# How does infiltration depth depend on precursor pressure if the diffusivity falls with concentration?

I want to model a high-pressure precursor exposure of a photoresist film. The precursor dissolves at the surface, diffuses inward and is captured permanently by reactive sites in the resist. The capture is fast, so I expect a sharp front between reacted and unreacted resist.

For the mobile precursor I want a diffusivity that depends on its own concentration, $D(C)=D_0e^{-\beta C}$ with $\beta>0$. How deep is the front after a time $t$, and can I push it as deep as I like by raising the pressure?

---

## Answer

With surface concentration $C_s$ and site density $N$, and with $C_s\ll N$,

$$X^2=\frac{2t}{N}\int_0^{C_s}D(C)\,dC=\frac{2D_0t}{\beta N}\left(1-e^{-\beta C_s}\right).$$

The depth keeps growing with pressure, but it cannot pass the ceiling $\sqrt{2D_0t/(\beta N)}$. The derivation starts from an integral balance that retains the mobile precursor, so it also bounds the error made by dropping it.

### Premises and conventions

Let $x$ be the depth below the resist surface, $C(x,t)$ the number of mobile precursor molecules per volume, and $X(t)$ the front position.

1. Transport is one-dimensional in a film of fixed dimensions, and the front has not reached the substrate.
2. The mobile flux is $J=-D(C)\,\partial C/\partial x$, where $D$ is smooth and positive for $0\le C\le C_s$. It depends on the mobile concentration, not separately on the amount of trapped product.
3. The film initially holds no precursor and has a uniform density $N$ of reactive sites. Each site captures one molecule irreversibly.
4. Capture is instantaneous compared with diffusion. Free sites and mobile precursor therefore cannot coexist: all sites are filled for $x<X$, and $C=0$ for $x>X$. Continuity of $C$ gives $C(X,t)=0$.
5. The surface is in equilibrium with a vapour at constant pressure $p$. Henry's law, $C_s=Hp$, sets $C(0,t)=C_s$ from $t=0$ on.

Behind the front no free sites remain, so conservation of mobile precursor reads

$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(D(C)\frac{\partial C}{\partial x}\right),\qquad 0<x<X(t).$$

When the front advances by $dX$, it fills $N\,dX$ sites per area. These molecules arrive from behind, while the flux ahead is zero. Since $C$ vanishes at the front, no mobile precursor has to be supplied to the newly crossed layer. Hence

$$N\frac{dX}{dt}=-\left.D(C)\frac{\partial C}{\partial x}\right|_{x=X^-}.$$

### Step 1: absorb the variable diffusivity into an integral

Define

$$F(C)=\int_0^C D(C')\,dC',\qquad \Phi=F(C_s).$$

The chain rule gives $\partial F/\partial x=D(C)\,\partial C/\partial x$. The two balances become

$$\frac{\partial C}{\partial t}=\frac{\partial^2F}{\partial x^2},\qquad N\frac{dX}{dt}=-\left.\frac{\partial F}{\partial x}\right|_{X^-},$$

with $F=\Phi$ at the surface and $F=0$ at the front.

### Step 2: take the first moment

Let $M(t)=\int_0^X x\,C\,dx$. Differentiating an integral with a moving upper limit gives

$$\frac{dM}{dt}=X\,C(X,t)\frac{dX}{dt}+\int_0^X x\frac{\partial C}{\partial t}\,dx.$$

The first term vanishes because $C(X,t)=0$. In the second, insert the diffusion equation and integrate by parts:

$$\int_0^X x\frac{\partial^2F}{\partial x^2}\,dx
=\left[x\frac{\partial F}{\partial x}\right]_0^X-\int_0^X\frac{\partial F}{\partial x}\,dx
=X\left.\frac{\partial F}{\partial x}\right|_{X^-}+\Phi.$$

The lower boundary term is zero because the surface flux is finite for $t>0$. With the front balance,

$$\frac{dM}{dt}=-NX\frac{dX}{dt}+\Phi.$$

Both $X$ and $M$ start from zero, and $\Phi$ is constant in time. Integration therefore yields

$$\boxed{\frac{N X^2}{2}+\int_0^X x\,C\,dx=\Phi\,t}$$

Mobile storage has not been neglected here.

### Step 3: bound the mobile storage

By the maximum principle for the diffusion equation, $C$ lies between its boundary values, $0\le C\le C_s$. So

$$0\le\int_0^X x\,C\,dx\le\frac{C_sX^2}{2}.$$

Insert this into the boxed balance:

$$\frac{2\Phi t}{N+C_s}\;\le\;X^2\;\le\;\frac{2\Phi t}{N}.$$

The ratio of the two bounds is $1+C_s/N$. For little mobile storage, $C_s/N\to0$, they merge and give

$$X^2=\frac{2t}{N}\int_0^{C_s}D(C)\,dC.$$

Storage can only reduce the depth below this value, because the storage integral is non-negative.

### A check with a solvable case

Choose a constant $k>0$ and the diffusivity

$$D(C)=k\left[\frac{N}{C_s}+\frac{C}{C_s}-\frac{C^2}{2C_s^2}\right].$$

Then $X=\sqrt{2kt}$ and the straight profile $C=C_s(1-x/X)$ solve the problem. To see this, put $\xi=x/X$, which turns the diffusivity into $D=k[N/C_s+(1-\xi^2)/2]$. Both sides of the diffusion equation equal $kC_sx/X^3$, and both sides of the front balance equal $kN/X$.

For this diffusivity $\Phi=k(N+C_s/3)$, while the storage integral is $C_sX^2/6=kC_st/3$. The left side of the boxed balance is thus $kNt+kC_st/3$, which equals $\Phi t$.

### Step 4: insert the exponential law

For $D=D_0e^{-\beta C}$,

$$\Phi=\int_0^{C_s}D_0e^{-\beta C}\,dC=\frac{D_0}{\beta}\left(1-e^{-\beta C_s}\right),$$

and, for $C_s\ll N$,

$$\boxed{X^2=\frac{2D_0t}{\beta N}\left(1-e^{-\beta C_s}\right)}$$

For $\beta C_s\to0$ the bracket tends to $\beta C_s$. This recovers the constant-diffusivity law $X^2=2D_0C_st/N$, in which depth grows as the square root of pressure.

### What more pressure does

The derivative $d\Phi/dC_s=D_0e^{-\beta C_s}$ is positive, so the depth in the boxed formula rises with every increase in pressure. The gain shrinks exponentially. Doubling the pressure doubles $C_s$ and multiplies the depth by

$$\sqrt{\frac{1-e^{-2\beta C_s}}{1-e^{-\beta C_s}}}=\sqrt{1+e^{-\beta C_s}},$$

where $C_s$ is the value before doubling. This factor falls from $\sqrt2$ towards 1.

Since $\Phi<D_0/\beta$, the upper bound of Step 3 gives

$$X<X_{\max}=\sqrt{\frac{2D_0t}{\beta N}}$$

for every $C_s$, even when storage is not small. To approach this ceiling within the little-storage premise, one needs $1/\beta\ll C_s\ll N$, and hence $\beta N\gg1$.

### Why the front stops responding

The concentration profile shows the cause. The equations and boundary conditions keep their form under $x\to ax$, $X\to aX$, $t\to a^2t$. Taking the solution to be unique, $C$ is then a function $g(\xi)$ of $\xi=x/X$, with $X\propto\sqrt t$. Conservation between $x$ and the front gives

$$J(x)-J(X^-)=\int_x^X\frac{\partial C}{\partial t}\,dx'
=\frac{dX}{dt}\left[\xi g(\xi)+\int_\xi^1g(s)\,ds\right].$$

The bracket lies between 0 and $C_s$, while $J(X^-)=N\,dX/dt$. The flux is therefore uniform to within a relative amount $C_s/N$. In the little-storage limit $F$ is linear in $x$:

$$F(C)=\Phi\left(1-\frac{x}{X}\right).$$

For the exponential law this becomes

$$C(x)=-\frac1\beta\ln\left[e^{-\beta C_s}+\left(1-e^{-\beta C_s}\right)\frac{x}{X}\right].$$

Halfway to the front,

$$C(X/2)=\frac1\beta\ln\frac{2}{1+e^{-\beta C_s}}\;\longrightarrow\;\frac{\ln2}{\beta}\qquad(\beta C_s\to\infty).$$

The concentration at mid-depth stays bounded while the surface concentration grows without limit. The added concentration drop is spent near the surface, where the diffusivity is lowest.

### Numerical illustration: a model photoresist

Take a resist film 100 nm thick, exposed for 60 s at four constant pressures between 250 Pa and 2000 Pa. The material parameters are assumed values for a model resist:

- Henry coefficient $H$ = 10¹⁷ cm⁻³ Pa⁻¹
- site density $N$ = 4 × 10²¹ cm⁻³
- diffusivity at vanishing concentration $D_0$ = 10⁻¹¹ cm²/s
- concentration coefficient $\beta$ = 2 × 10⁻²⁰ cm³

They give $\beta N$ = 80 and a ceiling $X_{\max}$ = 38.7 nm for this exposure time.

In the table, "depth" is the boxed formula of Step 4, which is also the upper bound. "Lower bound" divides it by $\sqrt{1+C_s/N}$. The last column holds the diffusivity at $D_0$ and neglects storage.

| $p$ (Pa) | $C_s$ (cm⁻³) | $\beta C_s$ | depth (nm) | lower bound (nm) | depth for constant $D_0$ (nm) |
|---|---|---|---|---|---|
| 250 | 2.50 × 10¹⁹ | 0.500 | 24.3 | 24.2 | 27.4 |
| 500 | 5.00 × 10¹⁹ | 1 | 30.8 | 30.6 | 38.7 |
| 1000 | 1.00 × 10²⁰ | 2 | 36.0 | 35.6 | 54.8 |
| 2000 | 2.00 × 10²⁰ | 4 | 38.4 | 37.4 | 77.5 |

All these depths are smaller than the film thickness, as premise 1 requires. At the highest pressure $C_s/N$ is 5 %, which sets the gap between the two bounds.

Step 4 gives the front depth plotted here against pressure for the exponential law, with the exposure time held at 60 s and the material parameters at the values listed above; the curve for constant $D_0$ also neglects storage. With the exponential law the depth flattens out below the ceiling $X_{\max}$, whereas with constant $D_0$ it crosses that line and keeps rising.

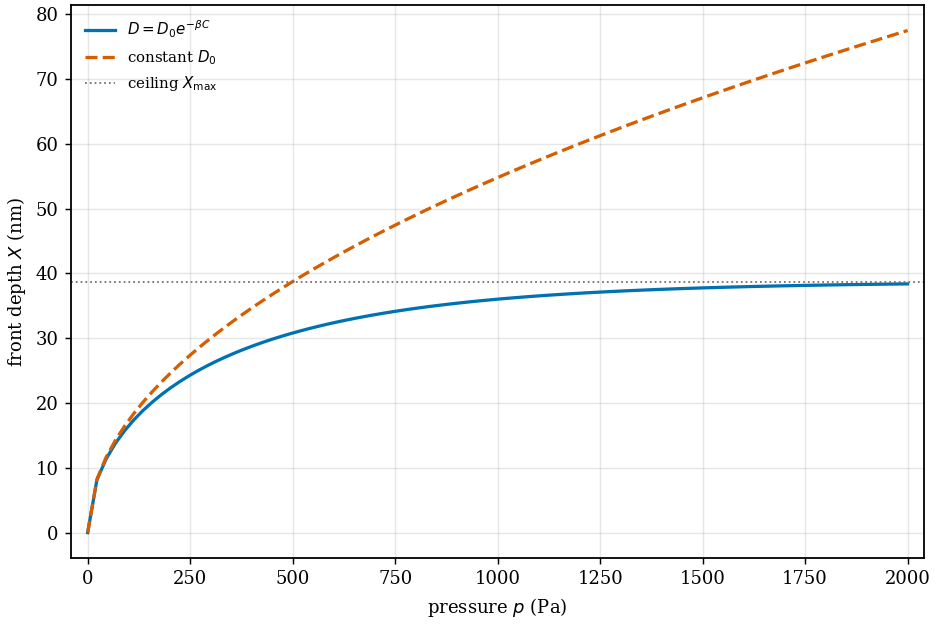

The first doubling of pressure multiplies the depth by 1.27, the last one by 1.07. The last doubling still brings a gain when storage is included, since the lower bound at 2000 Pa exceeds the upper bound at 1000 Pa. Over that doubling the mid-depth concentration in the little-storage profile rises from 2.83 × 10¹⁹ to 3.37 × 10¹⁹ cm⁻³, towards its limit of 3.47 × 10¹⁹ cm⁻³.

Time has no such ceiling before the front reaches the substrate, because $X\propto\sqrt t$ at fixed pressure. Setting $X_{\max}$ equal to the film thickness $L$ gives the time that must pass at any pressure before the front can reach the substrate:

$$t_{\min}=\frac{\beta N L^2}{2D_0}.$$

For the model resist this is 400 s. At 2000 Pa the little-storage formula gives 407 s for the full thickness, so in the little-storage formula a further increase in pressure saves less than 2 % of this time.